# Solution key: polarisation drift and perpendicular permittivity

**Question.** A plasma stands in a uniform static magnetic field. A weak electric field perpendicular to it varies in time. (a) Find the drift of one particle when the field varies slowly. (b) Find the driven motion for a harmonic field of any non-resonant frequency. (c) Derive the perpendicular permittivity and its low-frequency limit. (d) Evaluate the results for electrons alone at 10 mT and 13.56 MHz.

## Premises and conventions

1. The magnetic field is $\mathbf B = B\hat{\mathbf z}$ with $B>0$. The magnetic field of the driven currents is left out of the force.
2. The electric field $\mathbf E(t)$ is uniform in space and perpendicular to $\mathbf B$.
3. The motion is non-relativistic and collisionless.
4. The charge $q$ carries its sign, and so does the cyclotron frequency $\omega_c = qB/m$. For electrons both are negative.
5. Each species $s$ has a uniform, constant density $n_s$. Its free gyration velocities average to zero.
6. SI units are used, and a dot denotes a time derivative.

## (a) Slowly varying field [6 marks]

The equation of motion is $m\dot{\mathbf v} = q(\mathbf E + \mathbf v\times\mathbf B)$. Since $\mathbf v\times\mathbf B = (v_yB,\,-v_xB,\,0)$, the perpendicular components are

$$\dot v_x = \frac{q}{m}E_x + \omega_c v_y,\qquad \dot v_y = \frac{q}{m}E_y - \omega_c v_x .$$

Define $w = v_x + i v_y$ and $\mathcal E = E_x + iE_y$. Adding $i$ times the second equation to the first, and using $v_y - iv_x = -iw$, gives

$$\dot w + i\omega_c w = \frac{q}{m}\mathcal E. \tag{1}$$

The difference of two solutions of (1) for the same field obeys the equation without its right-hand side. It is therefore $Ce^{-i\omega_c t}$, the free gyration. The drift is what remains when this gyration is removed, so one particular solution is needed.

Try

$$w_1 = -\frac{i\mathcal E}{B} + \frac{m}{qB^2}\dot{\mathcal E}. \tag{2}$$

Inserting it into the left-hand side of (1) gives four terms:

$$\dot w_1 + i\omega_c w_1 = -\frac{i\dot{\mathcal E}}{B} + \frac{m}{qB^2}\ddot{\mathcal E} + \frac{\omega_c}{B}\mathcal E + \frac{i\omega_c m}{qB^2}\dot{\mathcal E}.$$

Because $\omega_c m/(qB^2) = 1/B$, the first and last terms cancel. Because $\omega_c/B = q/m$, the third term is the required right-hand side. Hence

$$\dot w_1 + i\omega_c w_1 = \frac{q}{m}\mathcal E + \frac{m}{qB^2}\ddot{\mathcal E}. \tag{3}$$

Write the full solution as $w = w_1 + u$. Subtracting (3) from (1), and using $m/(qB^2) = (q/m)/\omega_c^2$, leaves

$$\dot u + i\omega_c u = \frac{q}{m}\left(-\frac{\ddot{\mathcal E}}{\omega_c^2}\right).$$

The correction $u$ thus obeys the original equation with $\mathcal E$ replaced by $-\ddot{\mathcal E}/\omega_c^2$. "Slowly varying" means here that second and higher time derivatives of the field are dropped. Then $u$ contains free gyration alone, and the drift is $w_1$.

To return to vectors, note that $-i\mathcal E = E_y - iE_x$, while $\mathbf E\times\mathbf B = B(E_y,\,-E_x,\,0)$. The first term of (2) is therefore the $\mathbf E\times\mathbf B$ drift, and the second is the polarisation drift:

$$\boxed{\;\mathbf v_E = \frac{\mathbf E\times\mathbf B}{B^2},\qquad \mathbf v_p = \frac{m}{qB^2}\,\frac{d\mathbf E}{dt}\;}$$

The first is independent of charge and mass. The second is proportional to $m$ and changes sign with $q$, so for electrons it points against $d\mathbf E/dt$.

## (b) Harmonic field [4 marks]

Let both field components oscillate at angular frequency $\omega>0$, with $\omega\neq|\omega_c|$. Then $\ddot{\mathcal E} = -\omega^2\mathcal E$, and (3) becomes

$$\dot w_1 + i\omega_c w_1 = \frac{q}{m}\mathcal E\left(1-\frac{\omega^2}{\omega_c^2}\right).$$

The equation is linear. Multiplying $w_1$ by the constant

$$K = \frac{1}{1-\omega^2/\omega_c^2} = \frac{\omega_c^2}{\omega_c^2-\omega^2}$$

therefore turns it into a solution of (1), with no derivative dropped:

$$\boxed{\;\mathbf v = K\left(\frac{\mathbf E\times\mathbf B}{B^2} + \frac{m}{qB^2}\frac{d\mathbf E}{dt}\right)\;} \tag{4}$$

The same factor multiplies both drifts. It tends to 1 for $\omega\ll|\omega_c|$ and is negative for $\omega>|\omega_c|$.

## (c) Current and permittivity [7 marks]

By premise 5 the free gyration carries no mean current. Summing $n_sq_s\mathbf v_s$ with (4) gives

$$\mathbf J = \sum_s n_sq_sK_s\,\frac{\mathbf E\times\mathbf B}{B^2} + \sum_s\frac{n_sm_sK_s}{B^2}\,\frac{d\mathbf E}{dt}. \tag{5}$$

In the second sum the charge has cancelled, so electrons and ions add with the same sign when their $K_s$ have the same sign.

Take $\mathbf E = E(t)\hat{\mathbf x}$. The first sum then gives a current along $y$, which belongs to the off-diagonal element of the permittivity tensor. The diagonal element $\varepsilon_\perp$ is defined by the $x$ component of the total current in the Ampère–Maxwell law:

$$J_x + \varepsilon_0\dot E = \varepsilon_0\varepsilon_\perp\dot E .$$

Inserting $J_x$ from (5) and dividing by $\varepsilon_0\dot E$ yields

$$\varepsilon_\perp = 1+\sum_s\frac{n_sm_s}{\varepsilon_0B^2}\,\frac{\omega_{cs}^2}{\omega_{cs}^2-\omega^2} = 1+\sum_s\frac{\omega_{ps}^2}{\omega_{cs}^2-\omega^2}, \tag{6}$$

where $\omega_{ps}^2 = n_sq_s^2/(\varepsilon_0m_s)$. The second form follows from $\omega_{cs}^2/B^2 = q_s^2/m_s^2$.

If $\omega\ll|\omega_{cs}|$ for every mobile species, each $K_s$ tends to 1. With the mass density $\rho_m=\sum_s n_sm_s$ of the mobile species,

$$\boxed{\;\varepsilon_\perp = 1+\frac{\rho_m}{\varepsilon_0B^2} = 1+\frac{c^2}{v_A^2},\qquad v_A = \frac{B}{\sqrt{\mu_0\rho_m}}\;} \tag{7}$$

The second equality uses $c^2 = 1/(\mu_0\varepsilon_0)$, which gives $c^2/v_A^2 = \mu_0\rho_mc^2/B^2 = \rho_m/(\varepsilon_0B^2)$.

In this limit the current along $y$ vanishes if the mobile species are neutral together, $\sum_s n_sq_s=0$. If one species moves alone, that current remains, and (7) still gives the diagonal element.

**Check by energy.** The $\mathbf E\times\mathbf B$ current does no work, since it is perpendicular to $\mathbf E$. In the low-frequency limit the power delivered per volume is

$$\mathbf J\cdot\mathbf E = \frac{\rho_m}{B^2}E\dot E = \frac{d}{dt}\left(\frac12\rho_m\frac{E^2}{B^2}\right).$$

This is the rate of change of the kinetic energy density of the drift $v_E=E/B$. The plasma part of the permittivity thus accounts for the energy of that drift.

## (d) Electrons alone at 10 mT and 13.56 MHz [3 marks]

The electrons move against an immobile neutralising background, so $\rho_m=n_em_e$. The model has an assumed electron density of 10¹⁶ m⁻³ and an assumed field amplitude of 1000 V/m, with the field along $x$.

**Frequencies.** The drive has $\omega$ = 8.52 × 10⁷ rad/s, and the electrons have $|\omega_c|$ = 1.76 × 10⁹ rad/s. The ratio $|\omega_c|/\omega$ is 20.6, which gives $K$ = 1.00235. The low-frequency drifts are therefore too small by less than one per cent.

**Velocities and permittivity.** The amplitudes of the two drifts are $E_0/B$ and $m_e\omega E_0/(eB^2)$, each multiplied by $K$ in the full result.

| Quantity | Low-frequency limit | With factor $K$ |
|---|---|---|
| $\mathbf E\times\mathbf B$ drift amplitude (m/s) | 1.000 × 10⁵ | 1.002 × 10⁵ |
| Polarisation drift amplitude (m/s) | 4844 | 4856 |
| $\varepsilon_\perp$ | 11.29 | 11.31 |

The speed $v_A$ formed with the electron mass density is 9.35 × 10⁷ m/s, and $1+c^2/v_A^2$ reproduces the low-frequency entry for $\varepsilon_\perp$.

The full permittivity (6) is compared with its low-frequency limit (7) as the drive frequency varies, for electrons alone at 10 mT and a density of 10¹⁶ m⁻³. The two curves nearly coincide at 13.56 MHz. At higher frequencies the full result rises ever more steeply above the constant limit, towards the resonance at $|\omega_c|/2\pi$ = 280 MHz, which lies beyond the plotted range.

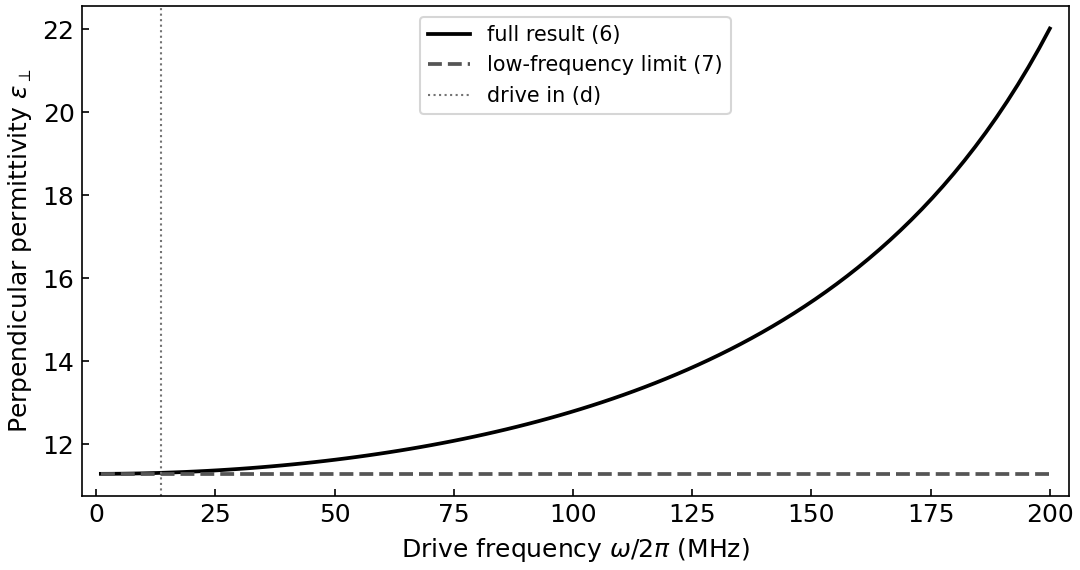

**Check by currents.** With the factor $K$, the polarisation current density has the amplitude 7.78 A/m², and the vacuum displacement current density has 0.754 A/m². Both are in phase with $\dot E$, so one plus their ratio is $\varepsilon_\perp$ = 11.31, in agreement with (6). The electron current along $y$ exceeds the polarisation current by the factor $|\omega_c|/\omega$ = 20.6; it enters the off-diagonal element and leaves this value of $\varepsilon_\perp$ unchanged.